# Charge-exchange dose error beyond a single collision

## Premises

- Singly charged ions cross a field-free length $L$ of gas with constant density $N$. The column density is $x=NL$.
- Every projectile arrives, whatever its charge, so the dopant flux is unchanged. The cup records projectile charge alone.
- The charge states are $q=0,1,2,3$. A collision changes $q$ by one, with cross sections $\sigma_{qq'}$ (from $q$ to $q'$) constant along the path.
- The dose controller counts one atom per elementary charge collected.

The charge fractions obey

$$\frac{dF_q}{dx}=\sum_{q'}\left(\sigma_{q'q}F_{q'}-\sigma_{qq'}F_q\right),\qquad F_1(0)=1. \tag{1}$$

The cup current, relative to its value without gas, is $\bar q=\sum_q qF_q$. The dose error is $\varepsilon=1/\bar q-1$, positive for an overdose. Multiply (1) by $q$ and sum:

$$\frac{d\bar q}{dx}=\sum_q a_qF_q, \tag{2}$$

with $a_0=\sigma_{01}$, $a_1=\sigma_{12}-\sigma_{10}$, $a_2=\sigma_{23}-\sigma_{21}$ and $a_3=-\sigma_{32}$.

## Where the assumption enters

Assume that each projectile collides at most once. Every collision then starts from $q=1$, and to first order the fractions on the right of (2) keep their entry values:

$$\bar q=1+x(\sigma_{12}-\sigma_{10}).$$

The first-order error vanishes when electron loss balances capture, $\sigma_{12}=\sigma_{10}$.

## First correction

Allow a second collision. To first order in $x$, (1) gives

$$F_0=\sigma_{10}x,\quad F_1=1-(\sigma_{10}+\sigma_{12})x,\quad F_2=\sigma_{12}x,\quad F_3=0.$$

Insert these in (2) and integrate:

$$\bar q=1+a_1x+Cx^2+O(x^3),$$

$$C=\tfrac12\left[\sigma_{10}(a_0-a_1)+\sigma_{12}(a_2-a_1)\right].$$

Inversion gives $\varepsilon=-a_1x+(a_1^2-C)x^2+O(x^3)$. At the balance $\sigma_{12}=\sigma_{10}=\sigma$, the leading error is therefore

$$\boxed{\varepsilon_2=\tfrac12\,\sigma b\,(NL)^2,\qquad b=\sigma_{21}-\sigma_{23}-\sigma_{01}.} \tag{3}$$

The expansion takes $x\sigma_{qq'}\ll1$ for every cross section.

First collisions make neutrals and doubly charged ions in equal numbers. The neutrals regain charge at the rate $\sigma_{01}$ per unit column density; the doubly charged ions shed it at the net rate $\sigma_{21}-\sigma_{23}$. For $b>0$ the shedding wins, the cup reads low and the wafer is overdosed.

To restore the null, put $\sigma_{10}=\sigma$ and $\sigma_{12}=\sigma+\Delta$. The condition $a_1x+Cx^2=0$ gives, to leading order,

$$\Delta/\sigma=\tfrac12\,bx. \tag{4}$$

For $b\ne0$ the required imbalance depends on the gas density.

## Size for P⁺ in water vapour

Model P⁺ at 500 keV crossing $L$ = 1 m of ideal gas at $T$ = 300 K and pressure $p$, so $N=p/k_BT$. The energy and the gas species enter through the cross sections, which are assumed round values:

- $\sigma_{10}=\sigma_{12}$ = 4 Å²
- $\sigma_{01}$ = 6 Å² and $\sigma_{21}$ = 12 Å²
- $\sigma_{23}$ = 1 Å² and $\sigma_{32}$ = 20 Å²

The results are this model's. Here $b$ = 5.0 Å², and the first-order error is zero. The last column solves (1) by a matrix exponential.

| $p$ (Pa) | $\sigma NL$ | $\varepsilon_2$ (%) | $\varepsilon$, all orders (%) |
|---|---|---|---|
| 0.001 | 0.00966 | 0.00583 | 0.00571 |
| 0.003 | 0.0290 | 0.0525 | 0.0494 |
| 0.01 | 0.0966 | 0.583 | 0.479 |

Equation (3) exceeds the all-orders error by 2.1 % of that error at the lowest pressure and by 22 % at the highest.

At 0.01 Pa, (4) requires $\sigma_{12}$ to exceed $\sigma_{10}$ by 6.0 %. With that shift, the all-orders error falls in magnitude from 0.48 % to 0.011 %.

The dose error is plotted in magnitude against pressure for $L$ = 1 m, $T$ = 300 K and the assumed cross sections. At the balance $\sigma_{12}=\sigma_{10}$, the all-orders error follows the $p^2$ law (3) at low pressure and falls below it as second collisions cease to be rare. The lowest curve is the error that remains when $\sigma_{12}$ is shifted according to (4), with the shift chosen anew at each pressure.

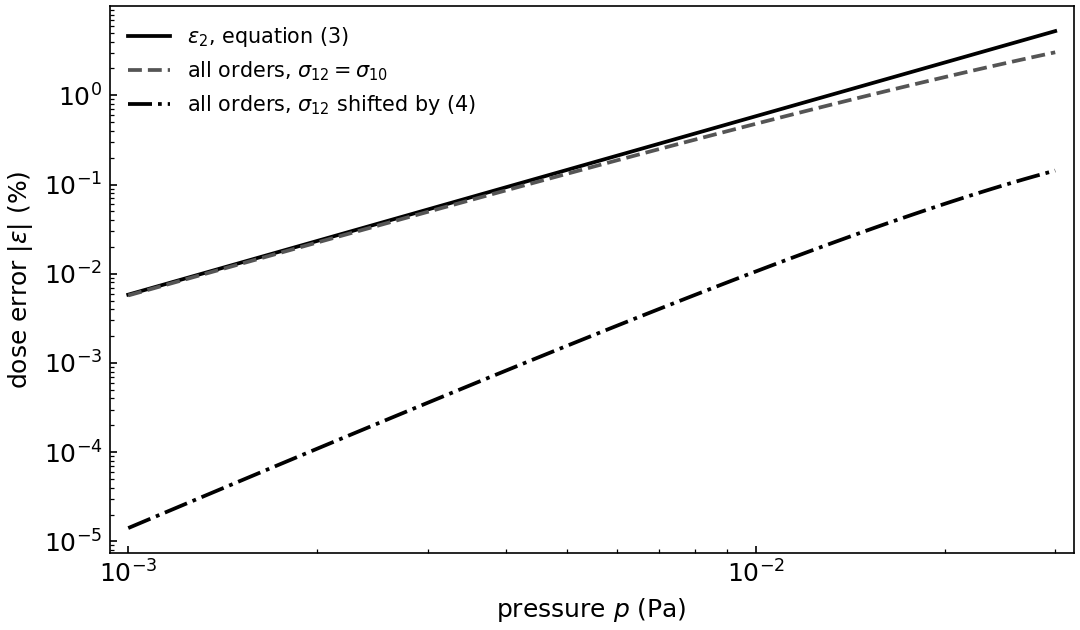

